SELF-BALANCING OF PARALLEL LAMINAR CHANNELS BY LIQUID VISCOSITY

Result. Parallel channels share one pressure drop. A channel that receives more heat warms its liquid, the viscosity falls, and the channel draws more flow. With θ = W/(2ρcQ),

  d ln Q / d ln W = bθ/(1 + bθ)
  d ln ΔT / d ln W = 1/(1 + bθ)

Both derivatives are taken at fixed pressure drop, inlet temperature and geometry.

1. PREMISES AND SYMBOLS

Q    volume flow through one channel
W    heat per unit time taken up by the liquid of that channel
ΔP   pressure drop, common to all channels
ΔT   rise of liquid temperature from inlet to outlet
a, L   channel radius and length (circular section)

(P1) The flow is steady, laminar and fully developed. Pressure losses at the ends are left out.
(P2) Density ρ and specific heat c are constant.
(P3) All of W enters the liquid of its own channel. W does not depend on Q. Heat from viscous friction and conduction along the liquid are left out.
(P4) Each channel has one viscosity μ, taken at the mean liquid temperature T_m = (T_in + T_out)/2.
(P5) μ(T) = μ_in exp[−b(T − T_in)], with b > 0. Here μ_in is the viscosity at the inlet temperature T_in, which all channels share.

Section 6 replaces P4 by a viscosity that varies along the channel.

2. TWO BALANCES

Heat. In steady state the liquid carries off what it receives:

  ρcQ ΔT = W, so ΔT = W/(ρcQ).

By P4 the mean temperature lies half of this rise above the inlet:

  T_m − T_in = ΔT/2 = W/(2ρcQ) = θ.   (1)

Thus θ is the mean liquid rise, and ΔT = 2θ.

Force. Take a coaxial liquid cylinder of radius r < a. The pressure force on it balances the viscous drag on its side:

  πr² ΔP = −2πrL μ du/dr, so du/dr = −r ΔP/(2μL).

Integrate, with u(a) = 0 at the wall:

  u(r) = ΔP (a² − r²)/(4μL).

Sum over rings of area 2πr dr. Since ∫₀ᵃ (a² − r²) r dr = a⁴/4,

  Q = πa⁴ ΔP/(8μL).   (2)

3. THE COUPLED EQUATION

Let Q₀ be the flow of the unheated channel at the same ΔP:

  Q₀ = πa⁴ ΔP/(8μ_in L).

By P5 and (1), μ = μ_in exp(−bθ). Insert this in (2):

  Q = Q₀ exp(bθ), with θ = W/(2ρcQ).   (3)

Q stands on both sides, because θ contains Q. Define two pure numbers:

  x = bθ
  ω = bW/(2ρcQ₀)

Then x = ω Q₀/Q = ω exp(−x), or

  x exp(x) = ω.   (4)

The left side has derivative (1 + x) exp(x) > 0 for x ≥ 0. It rises from 0 without bound. Each ω ≥ 0 therefore gives one x ≥ 0, and each power gives one steady flow. The solution is the principal Lambert function:

  x = W_L(ω),  Q = Q₀ exp(x),  ΔT = 2x/b.   (5)

4. RESPONSE TO POWER

Take the logarithm of (3):

  ln Q = ln Q₀ + bθ.

Q₀ is fixed, so d ln Q = b dθ = bθ d ln θ.

From the definition of θ, with ρ and c constant:

  d ln θ = d ln W − d ln Q.   (6)

Substitute:

  d ln Q = bθ (d ln W − d ln Q)
  (1 + bθ) d ln Q = bθ d ln W

  d ln Q / d ln W = bθ/(1 + bθ).   (7)

The factor 2 in ΔT = 2θ drops out of a logarithmic derivative. Hence (6) and (7) give

  d ln ΔT / d ln W = 1 − bθ/(1 + bθ) = 1/(1 + bθ).   (8)

Consequences:

- The two exponents add to 1. A relative increase in power is divided between flow and temperature rise in the ratio bθ : 1.
- For W > 0 both exponents lie between 0 and 1. More power raises the flow and also raises the temperature. The balancing is partial.
- As bθ → 0 the flow exponent tends to 0, and ΔT becomes proportional to W.
- At bθ = 1 both exponents equal 1/2. By (4) this happens at ω = e, the base of natural logarithms.

Finite differences. Two channels of equal geometry at the same ΔP have the same Q₀. Dividing (3) for one by (3) for the other gives

  Q₂/Q₁ = exp[b(θ₂ − θ₁)].   (9)

This comparison holds at whatever common ΔP the pump supplies.

5. FIXED TOTAL FLOW

Suppose the pump fixes the total flow instead of ΔP. Then ΔP shifts when one channel's power changes. Since Q₀ is proportional to ΔP, the step before (7) gains a term:

  (1 + x_i) d ln Q_i = d ln ΔP + x_i d ln W_i.   (10)

Take N identical channels at equal power, so that all x_i = x and all Q_i are equal. Change W₁ alone. Fixed total flow then means Σ d ln Q_i = 0. Sum (10) over the channels:

  0 = N d ln ΔP + x d ln W₁, so d ln ΔP = −(x/N) d ln W₁.

Put this back into (10) for channel 1:

  d ln Q₁ / d ln W₁ = (1 − 1/N) x/(1 + x).   (11)

The response is that of (7), reduced by the factor 1 − 1/N. As N → ∞ at fixed x, (7) returns.

6. VISCOSITY VARYING ALONG THE CHANNEL

Replace P4 by two premises: W enters uniformly along the length, and (2) holds for each short slice with the viscosity at its local liquid temperature. At the fraction s = z/L of the length the liquid has warmed by 2θs. Adding the pressure drops of the slices gives

  ΔP = [8μ_in L Q/(πa⁴)] ∫₀¹ exp(−2xs) ds
     = [8μ_in L Q/(πa⁴)] (1 − exp(−2x))/(2x).

Hence

  Q/Q₀ = 2x/(1 − exp(−2x)).   (12)

Let g = d ln(Q/Q₀)/d ln x. Differentiating the logarithm of (12),

  g = 1 − 2x/(exp(2x) − 1).   (13)

Equation (6) still holds, so d ln Q = g(d ln W − d ln Q), and

  d ln Q / d ln W = g/(1 + g).   (14)

This has the form of (7), with g in place of bθ. For small x, (13) expands as g = x − x²/3 + …, so the exponents compare as follows:

  mean-temperature viscosity:  x − x² + …
  local viscosity:             x − (4/3)x² + …

They agree to first order in bθ. For large x they part: g → 1, so (14) tends to 1/2, while (7) tends to 1. Formula (7) thus rests on P4 at large bθ.

How far does the flow exponent (7) hold as bθ grows? The plot shows d ln Q / d ln W against bθ from (7) and from (14), at fixed pressure drop, inlet temperature and geometry. The curves start together, but at bθ = 1 the mean-temperature viscosity gives 1/2 and the local viscosity 0.407; beyond that the first keeps climbing past 1/2, while the second levels off below it.

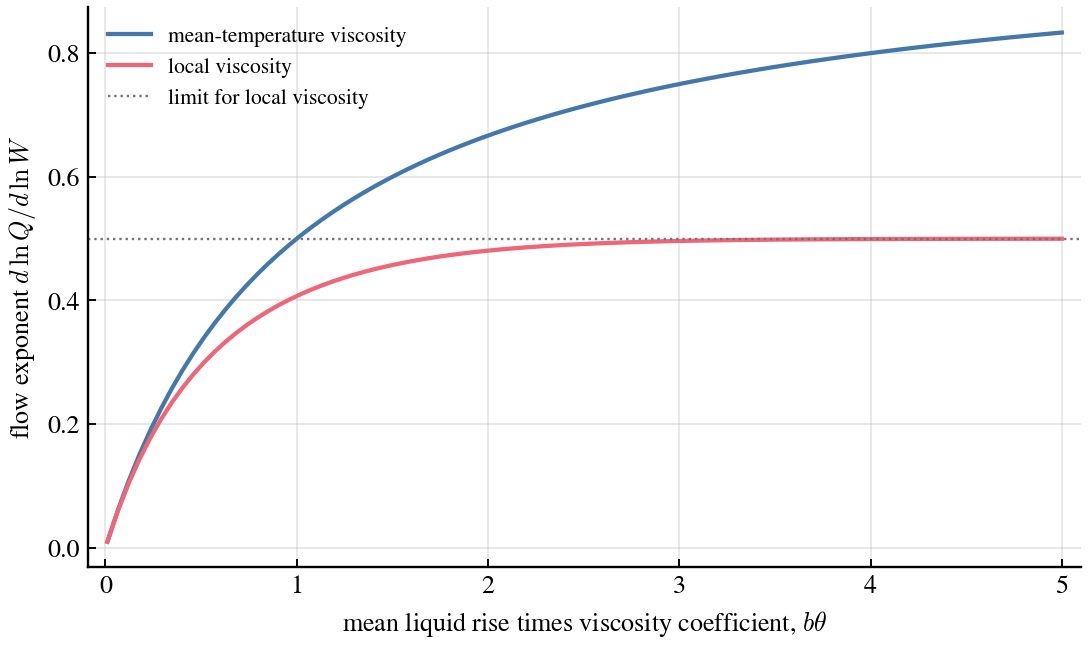

7. ILLUSTRATION: OIL CHANNELS UNDER A RADIO-FREQUENCY AMPLIFIER ARRAY

A model oil stands for the silicone oil. Its properties are assumed:

  ρ = 950 kg/m³
  c = 1500 J/(kg K)
  μ_in = 0.01 Pa s
  b = 0.02 1/K

Each channel runs under one row of amplifiers. Given data:

  a = 0.5 mm,  L = 200 mm,  ΔP = 8 kPa
  row 1 delivers W₁ = 4 W, row 2 delivers W₂ = 8 W

Step 1. Unheated flow: Q₀ = πa⁴ΔP/(8μ_in L) = 98.2 mm³/s.

Step 2. Reduced powers: ω₁ = 0.286 and ω₂ = 0.572.

Step 3. Solve x exp(x) = ω, then use (5):

  Row 1: bθ = 0.228, Q = 123 mm³/s, ΔT = 22.8 K
  Row 2: bθ = 0.388, Q = 145 mm³/s, ΔT = 38.8 K

Step 4. Compare the rows. The power ratio is 2. The flow ratio is 1.17 and the ratio of temperature rises is 1.70. Their product is the power ratio, as the heat balance requires. If row 2 kept the unheated flow Q₀, its liquid would warm by W₂/(ρcQ₀) = 57.2 K.

Step 5. Local response of row 2, from (7) and (8):

  d ln Q / d ln W = 0.280
  d ln ΔT / d ln W = 0.720

Step 6. Check of the laminar premise. With mean speed Q/(πa²) and diameter 2a, the Reynolds number is 2ρQ/(πaμ). For row 2 it is 25.8, below the assumed laminar limit of 2000.

Step 7. Check of P4. With viscosity varying along the channel, (12) and x = ωQ₀/Q give for row 2 a rise of 39.5 K and, from (14), a flow exponent of 0.256. For this model the mean-temperature viscosity gives the smaller rise and the larger flow exponent.

The hotter row draws more oil without a valve or controller, and its temperature rise grows by a smaller factor than its power.